# Added flow resistance of a hard-mask neck

A neck in the hard mask narrows the entrance through which neutral molecules reach a deep etched hole. For a thin neck of diameter $d_n$ above a hole of diameter $D$ and depth $L$, with inert walls and a fully absorbing bottom, this page derives the model result

$$\frac{\Gamma_b}{\Gamma_0}=\frac{1}{(D/d_n)^2+3L/(4D)} .$$

Here $\Gamma_0$ is the flux of the species from the plasma and $\Gamma_b$ is its flux averaged over the bottom. The result rests on four physical premises (Section 1) and two closure premises for the ends of the hole (Section 5). Section 8 derives an upper bound on the bottom flux from the physical premises alone.

## 1. Premises and notation

**P1 (geometry).** The hole is a straight circular cylinder of diameter $D$ and depth $L$ with a flat bottom. Its top is covered by a flat mask of zero thickness. The mask has a circular opening, the neck, which is centred on the axis and has a diameter $0<d_n\le D$.

**P2 (free flight).** The molecules are neutral, do not collide with one another, and fly on straight lines between surfaces. The geometry is fixed and the flow is steady.

**P3 (source).** The molecules that arrive from the plasma side are those of an isotropic gas of number density $n_0$ and mean speed $\bar v$. By kinetic theory they cross the plane of the neck with the flux $\Gamma_0=n_0\bar v/4$. A molecule that leaves upward through the neck does not return.

**P4 (surfaces).** The side wall and the underside of the mask are inert: they re-emit each molecule from its point of impact with a cosine distribution, whatever its direction of arrival. The bottom absorbs each molecule that reaches it and emits none.

A flux is a number of molecules per unit area and time, and a flow is a number per unit time. The depth $z$ is measured downward from the underside of the mask. We use

$$x=\frac{z}{D},\qquad A=\frac{L}{D},\qquad \nu=\frac{d_n}{D},\qquad \phi=\nu^2,\qquad a=\frac{\pi D^2}{4}.$$

Thus $A$ is the aspect ratio, $a$ is the cross-section of the hole, and $\phi$ is the open fraction of its top. A prime on a function denotes the derivative with respect to its dimensionless argument.

With $Q$ the flow absorbed by the bottom, the relative bottom flux $W$ and the dimensionless flow resistance $R$ are defined by

$$\Gamma_b=\frac{Q}{a},\qquad W=\frac{\Gamma_b}{\Gamma_0},\qquad R=\frac1W. \tag{1}$$

The flow that enters through the neck is $\phi a\Gamma_0$. The probability that a molecule which has entered reaches the bottom is therefore $W/\phi$.

## 2. Exchange between surfaces

A surface element $dS$ that emits the flux $G$ with a cosine distribution sends the flow $(G/\pi)\cos\theta\,dS\,d\Omega$ into the solid angle $d\Omega$ at the angle $\theta$ to its normal. The factor $1/\pi$ normalises the distribution, because the integral of $\cos\theta$ over a hemisphere is $\pi$. An isotropic gas crosses a plane with this same distribution. By P3, the disc that spans the neck therefore acts on the hole as a cosine emitter of strength $\Gamma_0$.

A second element $dS'$ at the distance $s$, whose normal makes the angle $\theta'$ with the connecting line, subtends $d\Omega=\cos\theta'\,dS'/s^2$. The flow from the first element to the second is then $G\,k\,dS\,dS'$, with

$$k=\frac{\cos\theta\,\cos\theta'}{\pi s^2}. \tag{2}$$

The kernel $k$ is symmetric in the two elements. The interior of the hole is convex, so no line between two of its boundary points is obstructed. Each emitted molecule next meets the wall, the underside of the mask, the neck disc or the bottom, which gives $\int k\,dS'=1$ over this closed boundary.

The **exchange area** of two surfaces is the integral of $k$ over both. Multiplied by a uniform emitted flux, it gives the direct flow from either surface to the other. Since $k\,dS\,dS'=\cos\theta\,dS\,d\Omega/\pi$, the exchange area measures the bundle of straight lines that joins the two surfaces. In free flight a bundle carries the same flow through each surface that it crosses. Two pairs of surfaces that are joined by the same lines therefore have the same exchange area.

## 3. Exchange areas of discs and rings

### Two coaxial discs

The rims of two coaxial discs in different planes lie on one sphere, whose radius we call $\rho$. Each disc cuts off a spherical cap on the side facing away from the other disc. A line that passes through both discs pierces both caps, and a chord from cap to cap passes through both discs. The discs thus have the exchange area of the caps.

For two points on a sphere, $\cos\theta=\cos\theta'=s/(2\rho)$, so Eq. (2) gives the constant $k=1/(4\pi\rho^2)$. A cap of half-angle $\chi$ has the area $4\pi\rho^2\sin^2(\chi/2)$. The exchange area of the two caps is the product of their areas and $k$:

$$S_{12}=4\pi\rho^2\sin^2\frac{\chi_1}{2}\,\sin^2\frac{\chi_2}{2}.$$

In a plane through the axis, let $\ell_-$ be the distance between the two rims on the same side of the axis, and $\ell_+$ the distance between them on opposite sides. These chords have the lengths $\ell_\pm=2\rho\cos[(\chi_1\mp\chi_2)/2]$. Their difference is $4\rho\sin(\chi_1/2)\sin(\chi_2/2)$, so the radius of the sphere drops out:

$$S_{12}=\frac{\pi}{4}\,(\ell_+-\ell_-)^2. \tag{3}$$

For the neck disc and a full cross-section at the distance $yD$, Pythagoras' theorem gives $\ell_\pm=D\sqrt{y^2+(1\pm\nu)^2/4}$. Their exchange area is $a f_n(y)$, with

$$f_n(y)=\left[\sqrt{y^2+\tfrac14(1+\nu)^2}-\sqrt{y^2+\tfrac14(1-\nu)^2}\right]^2,\qquad f_n(0)=\phi. \tag{4}$$

Setting $\nu=1$ gives the exchange area $a f(y)$ of two full cross-sections:

$$f(y)=\left(\sqrt{1+y^2}-y\right)^2. \tag{5}$$

This function has $f(0)=1$ and $f'(0)=-2$, and it falls off as $1/(4y^2)$ at large $y$. The substitution $y=\sinh t$ turns it into $e^{-2t}$, so that

$$\int_0^\infty f\,dy=\int_0^\infty e^{-2t}\cosh t\,dt=\frac12\left(1+\frac13\right)=\frac23. \tag{6}$$

### A disc and a wall ring

The lines from a cross-section that reach the distance $y$ but not $y+dy$ end on the wall ring between those two planes. The exchange area of the cross-section and this ring is therefore

$$a\,[f(y)-f(y+dy)]=-a f'(y)\,dy.$$

For the neck disc the same argument gives $-a f_n'(y)\,dy$.

### Two wall rings

By the symmetry of $k$, a ring of width $dx$ has the exchange area $-a f'(y)\,dx$ with the cross-section at the distance $y$. Subtracting the corresponding value at $y+dy$ leaves the lines that end on a second ring of width $dy$. The exchange area of the two rings is $a f''(y)\,dx\,dy$.

## 4. Transport along an endless hole

Let $G(x)$ be the flux that the wall emits at the depth $x$. By P4 it equals the flux that arrives there. A ring of width $dx$ has the area $\pi D^2dx=4a\,dx$. In a hole without ends, the balance of emission and arrival on this ring reads

$$G(x)=\frac14\int_{-\infty}^{\infty}f''(|y|)\,G(x+y)\,dy. \tag{7}$$

The weight $f''(|y|)/4$ has the integral $-f'(0)/2=1$. It is even in $y$ and decays as $|y|^{-4}$, so its first moment converges and vanishes. Each linear function $G(x)$ therefore solves Eq. (7). We take such a function as a formal solution and will use it on a finite stretch where it is positive.

Let $\Gamma^+(x)$ and $\Gamma^-(x)$ be the downward and upward fluxes through the cross-section at $x$, each averaged over that cross-section. The downward flux comes from the rings above the plane and the upward flux from the rings below it. With the disc-to-ring exchange area of Section 3,

$$\Gamma^\pm(x)=\int_0^\infty[-f'(y)]\,G(x\mp y)\,dy.$$

For a linear profile, $G(x\mp y)=G(x)\mp yG'$. The first term is multiplied by $\int_0^\infty(-f')\,dy=1$. The second is multiplied by $\int_0^\infty y\,(-f')\,dy$, which an integration by parts turns into the integral (6). Hence

$$\Gamma^\pm=G\mp\tfrac23\,G'.$$

The net downward flux is $J=\Gamma^+-\Gamma^-$, and we obtain

$$J=-\frac43\,\frac{dG}{dx},\qquad \Gamma^\pm=G\pm\frac J2. \tag{8}$$

The first relation is Knudsen's law for a long circular tube: to carry the net flux $J$, the wall flux has to drop by $\tfrac{3}{4}J$ per diameter of depth. The second relation gives the two one-way fluxes, on which the conditions at the neck and at the bottom act.

## 5. The hole with a neck and a bottom

Two closure premises carry Eq. (8) over to the finite hole.

**C1 (long-hole closure).** The wall flux is linear over $0\le x\le A$, and both relations (8) hold on each cross-section, including the two end planes.

**C2 (uniform return).** The upward flux at $x=0$ is spread uniformly over the cross-section, so the fraction $\phi$ of it meets the neck.

Values of $W$ and $R$ obtained with C1 and C2 carry the subscript $c$.

**Conservation.** The wall absorbs nothing and the flow is steady. The net flow through each cross-section therefore equals the flow absorbed by the bottom, and $J=\Gamma_b$ at each depth.

**Bottom.** The bottom emits nothing, so $\Gamma^-(A)=0$. By Eq. (8) this means $G(A)=\Gamma_b/2$. Integrating $G'=-3\Gamma_b/4$ upward from the bottom gives

$$G(x)=\Gamma_b\left[\frac12+\frac34(A-x)\right]. \tag{9}$$

The upward flux that arrives at the plane of the mask is then

$$\Gamma^-(0)=G(0)-\frac{\Gamma_b}{2}=\frac{3}{4}A\,\Gamma_b. \tag{10}$$

**Neck.** The downward flow just below the mask has two parts. The plasma supplies $\phi a\Gamma_0$ through the neck. By C2, the underside of the mask intercepts the flow $(1-\phi)\,a\,\Gamma^-(0)$, and by P4 it re-emits all of it. Dividing by $a$,

$$\Gamma^+(0)=\phi\,\Gamma_0+(1-\phi)\,\Gamma^-(0).$$

Subtracting $\Gamma^-(0)$ from both sides leaves the net flux:

$$\Gamma_b=\phi\,[\Gamma_0-\Gamma^-(0)]. \tag{11}$$

**Result.** Equation (11) states that $\Gamma_0-\Gamma^-(0)=\Gamma_b/\phi$. Adding Eq. (10) eliminates the unknown return flux and gives $\Gamma_0=(1/\phi+\tfrac{3}{4}A)\,\Gamma_b$. In terms of the dimensions of the hole,

$$\boxed{\;R_c=\left(\frac{D}{d_n}\right)^2+\frac{3L}{4D},\qquad W_c=\frac{1}{(D/d_n)^2+3L/(4D)}\;} \tag{12}$$

This result holds under P1–P4, C1 and C2. The two terms add because the same net flow passes first through the neck and then along the hole, while the two flux differences add up to $\Gamma_0$. Neither the molecular mass nor the temperature appears, since the paths in free flight do not depend on the speed.

## 6. The added resistance and its consequences

Without a neck, $d_n=D$, Eq. (12) gives the resistance of the open hole:

$$R_{\rm open}=1+\frac{3}{4}A,\qquad W_{\rm open}=\frac{1}{R_{\rm open}}. \tag{13}$$

The term $1$ is the resistance of the full-width entrance: a hole of zero depth receives the flux $\Gamma_0$ and has $R=1$. The neck replaces this term by $1/\phi$. The resistance that it adds is therefore

$$\Delta R=R_c-R_{\rm open}=\left(\frac{D}{d_n}\right)^2-1, \tag{14}$$

which does not depend on the depth.

**Dimensional form.** The flow resistance in the sense of density difference per flow is $n_0/Q$. With $\Gamma_0=n_0\bar v/4$ and Eq. (1) it equals $4R/(a\bar v)$, and Eq. (12) becomes

$$\frac{n_0}{Q}=\frac{16}{\pi\bar v\,d_n^2}+\frac{12L}{\pi\bar v\,D^3}.$$

The first term depends on the neck and not on the hole, and the second on the hole and not on the neck.

**Equivalent depth.** By Eq. (13), an extra depth $\Delta L$ adds $3\Delta L/(4D)$ to the resistance. The necked hole thus has the bottom flux of an open hole that is deeper by

$$\Delta L=\frac{4D}{3}\left[\left(\frac{D}{d_n}\right)^2-1\right]. \tag{15}$$

**Remaining flux.** The neck multiplies the bottom flux by

$$\frac{W_c}{W_{\rm open}}=\frac{1+\tfrac{3}{4}A}{1/\phi+\tfrac{3}{4}A}. \tag{16}$$

By Eq. (9), the wall flux at each depth is multiplied by the same factor. For $\phi<1$ the factor rises with $A$, from the open fraction $\phi$ at $A=0$ towards $1$ as $A\to\infty$. It equals one half when $\Delta R=R_{\rm open}$, that is, at the neck diameter

$$d_{1/2}=\frac{D}{\sqrt{2+\tfrac{3}{4}A}}. \tag{17}$$

**Sensitivity to the neck diameter.** Differentiating Eq. (12) at fixed $D$ and $L$ gives

$$\frac{\partial\ln W_c}{\partial\ln d_n}=\frac{2}{1+\tfrac{3}{4}A\phi}. \tag{18}$$

For $\tfrac{3}{4}A\phi\ll1$ this tends to $2$, and the bottom flux is proportional to the area of the neck. For $\tfrac{3}{4}A\phi\gg1$ it tends to zero, and the hole sets the flux.

## 7. The same resistance from counting returns

Equation (14) also follows without the linear profile, from two premises about probabilities that take the place of C1 and C2. First, each molecule that starts downward from the plane $x=0$ has the same probability $K$ of reaching the bottom before it comes back to that plane. Second, each molecule that comes back has the probability $\phi$ of escaping through the neck.

A molecule then fails one attempt and starts another with the probability $(1-K)(1-\phi)$. The entering flow is $\phi a\Gamma_0$, and the sum over the number $m$ of failed attempts is a geometric series:

$$W=\phi K\sum_{m=0}^{\infty}[(1-K)(1-\phi)]^m=\frac{\phi K}{\phi+K-\phi K}.$$

Its reciprocal is

$$R=\frac1K+\left(\frac1\phi-1\right). \tag{19}$$

For $\phi=1$ this gives $W=K$, so $K$ is the relative bottom flux of the open hole. The bracket is the added resistance (14), whatever the value of $K$. With $K=W_{\rm open}$ from Eq. (13), Eq. (19) reproduces Eq. (12).

The series shows why the bottom flux falls by less than the open area. The neck admits fewer molecules, but the underside of the mask gives further attempts to those that have entered. Their probability of reaching the bottom is $W_c/\phi=1/(1+\tfrac{3}{4}A\phi)$, which exceeds $W_{\rm open}$ when $\phi<1$ and $A>0$.

## 8. An upper bound without the closure

### A minimum principle

This section uses P1–P4 alone. Let $u$ be the emitted flux divided by $\Gamma_0$ on the closed boundary of the hole, so that $u=1$ on the neck disc and $u=0$ on the bottom. The arriving flux, in the same unit, is $\hat k u=\int k\,u(\mathbf r')\,dS'$. On the inert surfaces $u=\hat k u$.

For two functions $v$ and $w$ on the boundary, define

$$B[v,w]=\frac1{2a}\iint k\,[v(\mathbf r)-v(\mathbf r')]\,[w(\mathbf r)-w(\mathbf r')]\,dS\,dS'.$$

Multiplying out the brackets and using the symmetry and normalisation of $k$ gives

$$B[v,w]=\frac1a\int w\,(v-\hat k v)\,dS. \tag{20}$$

For $v=w=u$, the integrand vanishes on the inert surfaces and on the bottom. On the neck disc it is the net inward flux divided by $\Gamma_0$. The net flow through the neck equals $Q$, so $B[u,u]=W$.

Now let $v$ be a trial function that equals $1$ on the neck disc and $0$ on the bottom, and put $w=v-u$. Then $w$ vanishes on those two surfaces, and $u-\hat k u$ vanishes on the others. Equation (20) gives $B[u,w]=0$. Since $k\ge0$,

$$B[v,v]=W+B[w,w]\ge W. \tag{21}$$

### The closure solution as trial function

We take $v=W_c\,\psi$, with $\psi$ read from Section 5. It equals $R_c$ on the neck disc, $\tfrac{3}{4}A$ on the underside of the mask, $\tfrac12+\tfrac34(A-x)$ on the wall, and $0$ on the bottom.

The quantity $B[\psi,\psi]$ is a sum over pairs of surfaces, each pair counted once, of the exchange area divided by $a$ times the squared difference of $\psi$. The underside is the full top cross-section minus the neck disc, so its exchange areas are differences. Surfaces in one plane exchange nothing. With $q=f(A)$, the pairs are:

| Pair | Exchange area divided by $a$ | Difference of $\psi$ |
|---|---|---|
| neck, bottom | $f_n(A)$ | $1/\phi+\tfrac{3}{4}A$ |
| underside, bottom | $q-f_n(A)$ | $\tfrac{3}{4}A$ |
| neck, ring at depth $y$ | $-f_n'\,dy$ | $1/\phi+3y/4-1/2$ |
| underside, ring at depth $y$ | $-(f'-f_n')\,dy$ | $3y/4-1/2$ |
| ring at height $y$, bottom | $-f'\,dy$ | $3y/4+1/2$ |
| all ring pairs a distance $y$ apart | $(A-y)f''\,dy$ | $3y/4$ |

Each integral over $y$ runs from $0$ to $A$. The terms that contain $f_n$ add up to

$$B_1=f_n(A)\left(\frac1{\phi^2}+\frac{3}{2\phi}A\right)-\int_0^A f_n'\left(\frac1{\phi^2}+\frac{3y-2}{2\phi}\right)dy.$$

An integration by parts with $f_n(0)=\phi$ gives

$$B_1=\frac1\phi-1+\frac{3I_n+2f_n(A)}{2\phi},\qquad I_n=\int_0^A f_n\,dy.$$

The terms that contain $f$ add up to

$$B_2=\frac{9}{16}A^2q-\int_0^A f'\left(\frac12+\frac98y^2\right)dy+\frac9{16}\int_0^A(A-y)\,y^2f''\,dy.$$

By parts, the middle term, including its sign, equals $\tfrac12(1-q)-\tfrac98A^2q+\tfrac94\int_0^A yf\,dy$. Two integrations by parts turn the last integral into $A^2q+2\int_0^A(A-3y)f\,dy$. The terms in $A^2q$ cancel, leaving

$$B_2=\frac{1-q}{2}+\frac98\int_0^A(A-y)f\,dy.$$

The substitution $y=\sinh t$ used in Eq. (6) evaluates the remaining integral:

$$\int_0^A(A-y)f\,dy=\frac{2}{3}A-\frac{\operatorname{arsinh}A}{4}-\frac3{16}+\frac q6+\frac{q^2}{48}.$$

Adding the two parts gives $B[\psi,\psi]=B_1+B_2=R_c-\delta$, where

$$\delta=\frac{9}{32}\operatorname{arsinh}A+\frac{91+40q-3q^2}{128}-\frac{3I_n+2f_n(A)}{2\phi}. \tag{22}$$

Since $B[v,v]=W_c^2\,B[\psi,\psi]$, the inequality (21) becomes

$$W\le W_c\left(1-\frac{\delta}{R_c}\right). \tag{23}$$

Where $\delta>0$, the bottom flux under P1–P4 thus lies below $W_c$ by at least the fraction $\delta/R_c$.

### The bound for a deep hole

The squares of the two roots in Eq. (4) differ by $\nu$, so $f_n/\phi$ is the inverse square of the sum of the roots. By the triangle inequality, this sum is at least $\sqrt{1+4y^2}$. Hence $f_n/\phi\le1/(1+4y^2)$, and integration gives $I_n/\phi\le\pi/4$.

The second and third terms of Eq. (22) are therefore bounded for all depths and neck diameters. As $A\to\infty$, $\delta$ grows logarithmically while $R_c$ exceeds $\tfrac{3}{4}A$, so $\delta/R_c\to0$. The ratio of the upper bound (23) to the closure result (12) tends to $1$, uniformly in the neck diameter.

## 9. Numerical illustration

Take a model capacitor hole with $D$ = 40 nm and $A$ = 40, so that $L$ = 1600 nm, under a neck with $d_n$ = 15 nm. The open fraction is $\phi$ = 0.141. Under P1–P4, C1 and C2, Eqs. (12) and (13) give:

| Quantity | Open hole | Hole with neck |
|---|---|---|
| Entrance term $1/\phi$ | 1 | 7.11 |
| Depth term $\tfrac{3}{4}A$ | 30 | 30 |
| Resistance | 31 | 37.1 |
| Bottom flux relative to $\Gamma_0$ | 3.23 % | 2.69 % |
| Probability that an entering molecule reaches the bottom | 3.23 % | 19.2 % |

The neck adds the resistance $\Delta R$ = 6.11. By Eq. (15) this equals an extra depth of 326 nm, so the necked hole has the bottom flux of an open hole of aspect ratio 48.1.

The mask covers 85.9 % of the cross-section, while by Eq. (16) the bottom flux falls by 16.5 %. The logarithmic sensitivity (18) to the neck diameter is 0.383. By Eq. (17), the neck would have to close to 7.07 nm to halve the bottom flux of the open hole.

The plot below shows the remaining flux $W_c/W_{\rm open}$ of Eq. (16) against the neck diameter at fixed $D$ = 40 nm, for three aspect ratios and for the limit $A=0$, where it equals the open fraction $\phi$. The deeper the hole, the further its curve lies above $\phi$, and the further the neck can close before the bottom flux is halved. For $A$ = 40 the flux falls slowly at first and then steeply as the neck narrows towards $d_{1/2}$, where the added resistance equals that of the open hole.

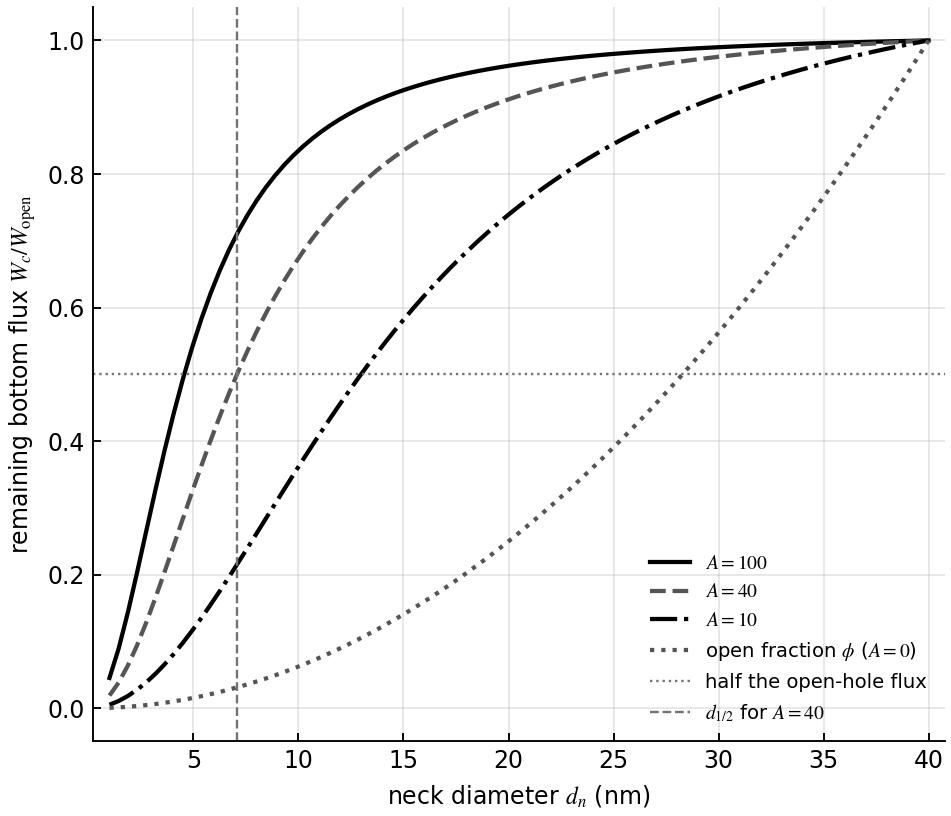

For the same geometry Eq. (22) gives $\delta$ = 0.796. Under P1–P4 alone, the bottom flux is therefore at most 2.64 % of the plasma flux. This bound lies below the closure value of 2.69 % by 2.1 % of that value.